\textbf{Lecturer:} An ultraviolet photoemission spectrum of a metal has two ends. The distance between them, subtracted from the photon energy, is the work function:
\begin{equation}
\phi = h\nu-\left(E_{\mathrm{Fermi}}-E_{\mathrm{cutoff}}\right).
\label{eq:claim}
\end{equation}
Here $E_{\mathrm{Fermi}}$ and $E_{\mathrm{cutoff}}$ are the upper and lower edges, both read on the analyser's kinetic energy scale.

\textbf{Student:} I don't believe it yet. The electrons cross a biased gap into an instrument with its own work function. Neither appears in your formula.

\textbf{Lecturer:} Then we keep both until the algebra removes them. These are the premises.
\begin{enumerate}
\item The sample is a metal with a uniform surface. Its vacuum level, the energy of an electron at rest just outside, lies $\phi$ above its Fermi level.
\item The analyser's entrance surface is also uniform, with work function $\phi_a$. Kinetic energy is measured in the field-free space just inside the entrance.
\item A supply holds the sample at $-U$ relative to the analyser, with $U\ge 0$. No voltage drops inside the sample or its contacts.
\item The fields in the gap are static, and electrons cross it without collisions. The potential energy in the gap nowhere exceeds the higher of the two vacuum levels at its ends.
\item Each excited electron has absorbed one photon. Some electrons from the Fermi level leave without losing energy. Inelastic collisions in the metal supply others at energies down to the vacuum level, and some of these leave along the surface normal, where the analyser collects.
\item The photon energy exceeds both $\phi$ and $\phi_a-eU$.
\end{enumerate}
The elementary charge $e$ is positive, and $\varepsilon$ denotes an electron's total energy measured from the sample's Fermi level.

\textbf{Student:} What does the supply fix, the vacuum levels or the Fermi levels?

\textbf{Lecturer:} The Fermi levels. A supply sets the difference in electrochemical potential between its terminals, and in a metal the electrochemical potential of the electrons is the Fermi level. An electron has charge $-e$, so a potential of $-U$ raises its energy by $eU$:
\begin{equation}
E_F^{\mathrm{sample}}-E_F^{\mathrm{analyser}}=eU .
\label{eq:fermi}
\end{equation}
Adding each surface's work function to its own Fermi level gives the difference between the vacuum levels:
\begin{equation}
\Delta=E_{\mathrm{vac}}^{\mathrm{sample}}-E_{\mathrm{vac}}^{\mathrm{analyser}}
=\phi+eU-\phi_a .
\label{eq:drop}
\end{equation}

\textbf{Student:} So there is a contact potential, $\phi-\phi_a$, besides the bias. It must shift the spectrum.

\textbf{Lecturer:} It does. Just outside the sample the electron has kinetic energy $\varepsilon-\phi$. In static fields its total energy is conserved, so its kinetic energy rises by the fall in potential energy, which is $\Delta$. The analyser therefore reads
\begin{equation}
K=(\varepsilon-\phi)+\Delta
=\varepsilon+eU-\phi_a .
\label{eq:kinetic}
\end{equation}
The sample's work function has cancelled from this relation. At a given $\varepsilon$, a larger $\phi$ costs the electron more at the surface and returns the same amount in the gap.

\textbf{Student:} That makes it worse! If $K$ doesn't contain $\phi$, how can the spectrum reveal it?

\textbf{Lecturer:} Through the question of which electrons get out. Start with the upper edge. An electron that starts at the Fermi level and loses nothing has $\varepsilon=h\nu$, so
\begin{equation}
E_{\mathrm{Fermi}}=h\nu+eU-\phi_a .
\label{eq:upper}
\end{equation}
For the lower edge, write the energy of an electron just outside the sample in terms of its momentum parallel and normal to the surface:
\begin{equation}
\varepsilon=\phi+\frac{p_\parallel^2+p_z^2}{2m_e}\ge\phi .
\label{eq:escape}
\end{equation}
No escaped electron has $\varepsilon$ below $\phi$. By premise 5, the collected electrons reach down to that bound. Putting $\varepsilon=\phi$ into \eqref{eq:kinetic} gives
\begin{equation}
E_{\mathrm{cutoff}}=\phi+eU-\phi_a ,
\qquad\text{if } eU>\phi_a-\phi .
\label{eq:lower}
\end{equation}

\textbf{Student:} Where does that condition come from?

\textbf{Lecturer:} From $K>0$. An electron with too little energy to reach the analyser's vacuum level is turned back. The condition places the sample's vacuum level above the analyser's, so even the slowest escaping electrons enter. Now subtract \eqref{eq:lower} from \eqref{eq:upper}:
\begin{equation}
E_{\mathrm{Fermi}}-E_{\mathrm{cutoff}}
=(h\nu+eU-\phi_a)-(\phi+eU-\phi_a)
=h\nu-\phi .
\label{eq:width}
\end{equation}
Rearranging gives \eqref{eq:claim}. The bias and the analyser's work function shift both edges equally.

\textbf{Student:} If the bias cancels, I'll leave it at zero.

\textbf{Lecturer:} Check the condition first. With sharp edges, the lowest reading is the larger of zero and $\phi+eU-\phi_a$. Using that reading as the cutoff gives an apparent work function
\begin{align}
\phi_{\mathrm{app}}
&=h\nu-(h\nu+eU-\phi_a)+\max(0,\phi+eU-\phi_a)\nonumber\\
&=\max(\phi_a-eU,\phi).
\label{eq:apparent}
\end{align}
If the analyser has the larger work function and $U=0$, you obtain $\phi_a$ and learn nothing about the sample beyond $\phi\le\phi_a$. The bias cancels from the answer once it is large enough to let the true cutoff through.

\textbf{Student:} Real edges are smeared. Which point do I read?

\textbf{Lecturer:} That needs a premise about their shape. Near each edge, scale the plateau to one and let $s(K)$ be the profile before instrumental broadening. At the lower edge, take a sharp step from zero to one. At the upper edge, take a flat plateau multiplied by the Fermi--Dirac occupation. With $x$ measured from the edge position $K_0$, the latter is
\begin{equation}
s(K_0+x)=\frac{1}{\exp(x/k_BT)+1}.
\label{eq:fd}
\end{equation}
Both profiles satisfy
\begin{equation}
s(K_0+x)+s(K_0-x)=1
\label{eq:symmetry}
\end{equation}
for $x\ne0$. For \eqref{eq:fd}, multiplying the numerator and denominator of $s(K_0-x)$ by $\exp(x/k_BT)$ gives $\exp(x/k_BT)/[\exp(x/k_BT)+1]$, which completes the sum to one. For the step, one term is one and the other is zero.

Let the instrument broaden the spectrum with an even function $g(x)$ of unit area, positive for $|x|<w$ and zero beyond. The signal at the edge position is
\begin{align}
S(K_0)&=\int_{-w}^{w}s(K_0-x)\,g(x)\,dx\nonumber\\
&=\frac12\int_{-w}^{w}\left[s(K_0-x)+s(K_0+x)\right]g(x)\,dx
=\frac12 .
\label{eq:half}
\end{align}
The second line averages the integral with its copy under $x\to-x$, which leaves $g$ unchanged.

\textbf{Student:} Could the signal pass through one half somewhere else on the same edge?

\textbf{Lecturer:} No. The broadened Fermi edge falls strictly, because \eqref{eq:fd} does and $g$ is not negative. The broadened step has slope $g(K-K_0)$, which is positive for $|K-K_0|<w$. So read each edge at half its plateau height. To keep the whole lower edge at positive kinetic energy, strengthen the bias condition to
\begin{equation}
eU>\phi_a-\phi+w .
\label{eq:clear}
\end{equation}

\textbf{Student:} One last objection. Suppose the energy scale itself is wrong.

\textbf{Lecturer:} Let the displayed energy be $(1+\gamma)K+C$. The constant $C$ cancels in the difference, but the scale error $\gamma$ multiplies the whole width:
\begin{equation}
\phi_{\mathrm{read}}=h\nu-(1+\gamma)(h\nu-\phi)
=\phi-\gamma(h\nu-\phi).
\label{eq:gain}
\end{equation}
A common zero error is harmless; a stretched scale is not.

\textbf{Student:} Show me numbers for a tungsten contact plug under 40.8 eV photons.

\textbf{Lecturer:} Model the plug metal as clean polycrystalline tungsten with $\phi=4.55$ eV, a compiled value (Richard Tran, 2019). Take an assumed analyser work function of 4.8 eV, an assumed broadening limit $w=0.2$ eV and a bias magnitude $U=8$ V. Equations \eqref{eq:upper} and \eqref{eq:lower} give
\begin{align}
E_{\mathrm{Fermi}}&=44.00\ \mathrm{eV},\nonumber\\
E_{\mathrm{cutoff}}&=7.75\ \mathrm{eV}.\nonumber
\end{align}
The cutoff lies above $w$, so \eqref{eq:clear} is met. The width is 36.25 eV, and \eqref{eq:claim} returns
\begin{equation}
\phi=40.80\ \mathrm{eV}-36.25\ \mathrm{eV}
=4.55\ \mathrm{eV}.
\end{equation}

\textbf{Student:} That is the value you put in.

\textbf{Lecturer:} Yes. The calculation predicts the edges and checks that the formula inverts them. The width depends on the photon energy and the tungsten value, not on the assumed analyser work function. Now set $U=0$ and neglect the broadening. The analyser's vacuum level lies above the sample's, and \eqref{eq:apparent} gives 4.80 eV, the analyser's work function. Finally, restore the bias and stretch the energy scale by an assumed 0.1\%. Equation \eqref{eq:gain} then gives 4.514 eV, which is 0.036 eV too low.

The apparent work function from \eqref{eq:apparent} is compared with the true tungsten value as the bias magnitude $U$ grows, for sharp edges and an exact energy scale, with $\phi=4.55$ eV and $\phi_a=4.8$ eV held fixed. It starts at the analyser's work function and falls linearly until the two agree at $U=0.25$ V. Beyond that point, more bias changes nothing.

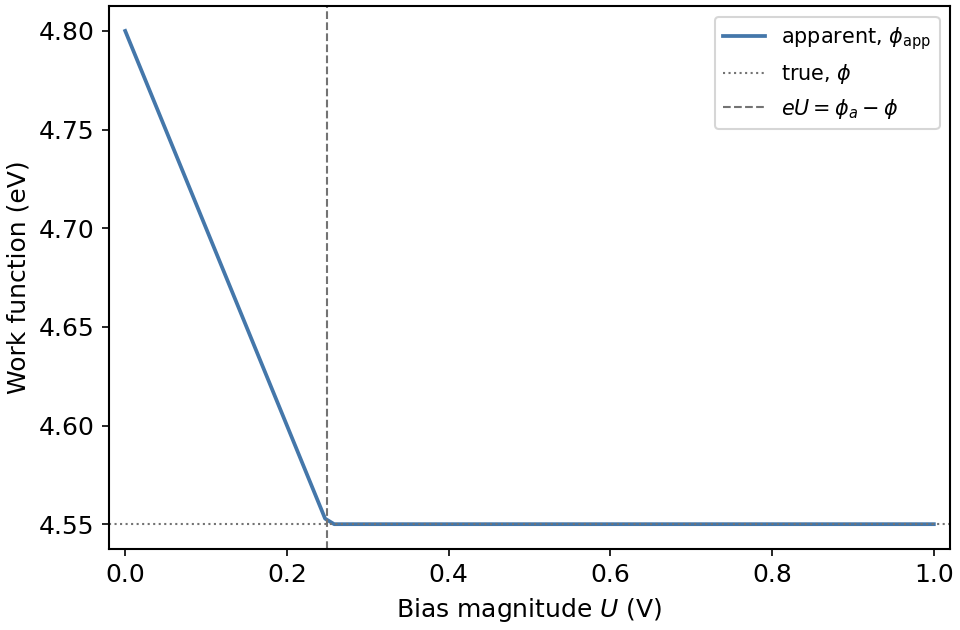

